## Oxide precipitates in Czochralski silicon: phonon scattering from small to large spheres

Model the phonons by one scalar displacement $u\,e^{-i\omega t}$ obeying $\nabla\cdot(\mu\nabla u)+\rho\omega^2u=0$, with $u$ and $\mu\,\partial u/\partial r$ continuous at the surface of a sphere of radius $R$. Silicon has $\rho,\mu$ and the oxide $\rho_1,\mu_1$; $v=\sqrt{\mu/\rho}$, $v_1=\sqrt{\mu_1/\rho_1}$, $q=\omega/v$. Spheres of volume fraction $f$ scatter independently, with number density $n=3f/(4\pi R^3)$. For scattering amplitude $F(\theta)$,

$$\sigma=\int|F|^2d\Omega,\qquad \sigma_{tr}=\int|F|^2(1-\cos\theta)\,d\Omega .$$

Phonons leave the incident mode at rate $n\sigma v$ and lose forward momentum at rate $n\sigma_{tr}v$.

Take $\mu=C_{44}=79.51$ GPa (compiled value, Oses 2018). Assumed parameters are $\mu_1=30$ GPa, $\rho=2.3$ g/cm³ and $\rho_1=2.2$ g/cm³. The conditions are $R=1$ nm, $q=0.1$ nm⁻¹ and $f=0.01$ %.

### Wrong attempt

*This argument is wrong.* For $qR\ll1$ the sphere acts through its excess mass. With $a=\rho_1/\rho-1$,

$$F=\tfrac13q^2R^3a,\qquad \sigma_{tr}=\sigma=\tfrac{4\pi}{9}R^2(qR)^4a^2 .$$

The momentum-loss rate comes out as 37.0 s⁻¹.

### Symptom

Set $\rho_1=\rho$ but $\mu_1\ne\mu$. The attempt gives $\sigma=0$. Yet an undisturbed plane wave makes $\mu\,\partial u/\partial r$ jump at the surface, so a scattered wave must exist.

### Faulty line

The line $F=\frac13q^2R^3a$ omits the stiffness contrast, and with it the angular dependence of $F$.

### Mended derivation

Near a small sphere the incident wave is $1+iqr\cos\theta$. The uniform part drives the excess inertia. Flux balance, $4\pi\mu F_0=(\rho_1-\rho)\omega^2\,\frac{4\pi}{3}R^3$, gives $F_0=\frac13q^2R^3a$.

The gradient part is quasi-static: $iq(1-\beta)r\cos\theta$ inside and $iq(r-\beta R^3/r^2)\cos\theta$ outside. Continuity of $\mu\,\partial u/\partial r$ requires

$$\mu(1+2\beta)=\mu_1(1-\beta),\qquad \beta=\frac{\mu_1-\mu}{\mu_1+2\mu}.$$

Matching to the outgoing dipole $D\cos\theta\,e^{iqr}[1/r+i/(qr^2)]$ gives $D=-q^2R^3\beta$. With $b=3\beta$,

$$F=\tfrac13q^2R^3(a-b\cos\theta),$$

$$\sigma=\tfrac{4\pi}{9}R^2(qR)^4\left(a^2+\tfrac13b^2\right),$$

$$\sigma_{tr}=\tfrac{4\pi}{9}R^2(qR)^4\left(a^2+\tfrac23ab+\tfrac13b^2\right).$$

The interference term cancels in $\sigma$ but survives in $\sigma_{tr}$.

For $qR\gg1$ and weak contrast in both $\rho$ and $\mu$, a ray at distance $s$ from the axis gains a phase of magnitude $p\sqrt{1-s^2/R^2}$, where $p=2qR|v/v_1-1|$. The optical theorem gives

$$\sigma=4\pi\int_0^R\left[1-\cos\left(p\sqrt{1-s^2/R^2}\right)\right]s\,ds=2\pi R^2g(p),$$

$$g(p)=1-\frac2p\sin p+\frac2{p^2}(1-\cos p).$$

As $p\to\infty$, $\sigma\to2\pi R^2$. At fixed $f$ the removal rate therefore passes from a small-sphere law $\propto fR^3\omega^4$ to $3fv/(2R)$. Within the weak-contrast formula for $qR\gg1$, at fixed $f$ and $q$ and with $v_1\ne v$, the removal rate varies with $R$ as $g(p)/p$, which peaks at $p=2.93$, that is, at $R=1.47/(q|v/v_1-1|)$.

### Size of the error

The model precipitate has $qR=0.10$, $a=-0.0435$ and $b=-0.786$, so the small-sphere result applies. The mended momentum-loss rate is 4520 s⁻¹, larger than the wrong one by a factor of 122. Restoring stiffness but dropping the interference would still leave the rate 9.88 % too low.

The mended momentum-loss rate is compared with that of the wrong attempt as $\mu_1$ varies, with $R=1$ nm, $q=0.1$ nm⁻¹, $f=0.01$ % and the silicon parameters and $\rho_1$ held fixed. The wrong rate does not respond to $\mu_1$, whereas the mended one falls steeply as $\mu_1$ approaches $\mu=79.51$ GPa, where the two agree. Just above this stiffness the interference term takes the mended rate slightly below the wrong one, before it rises again.

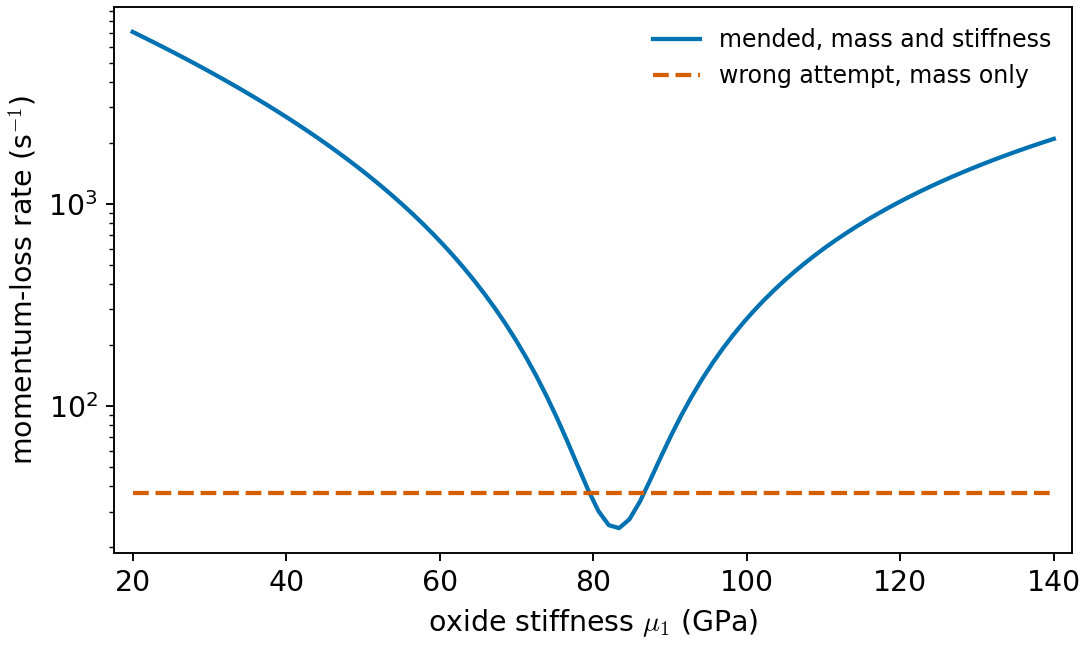

Here $v/v_1-1=0.592$ is not small, so the weak-contrast peak is not assigned to this oxide.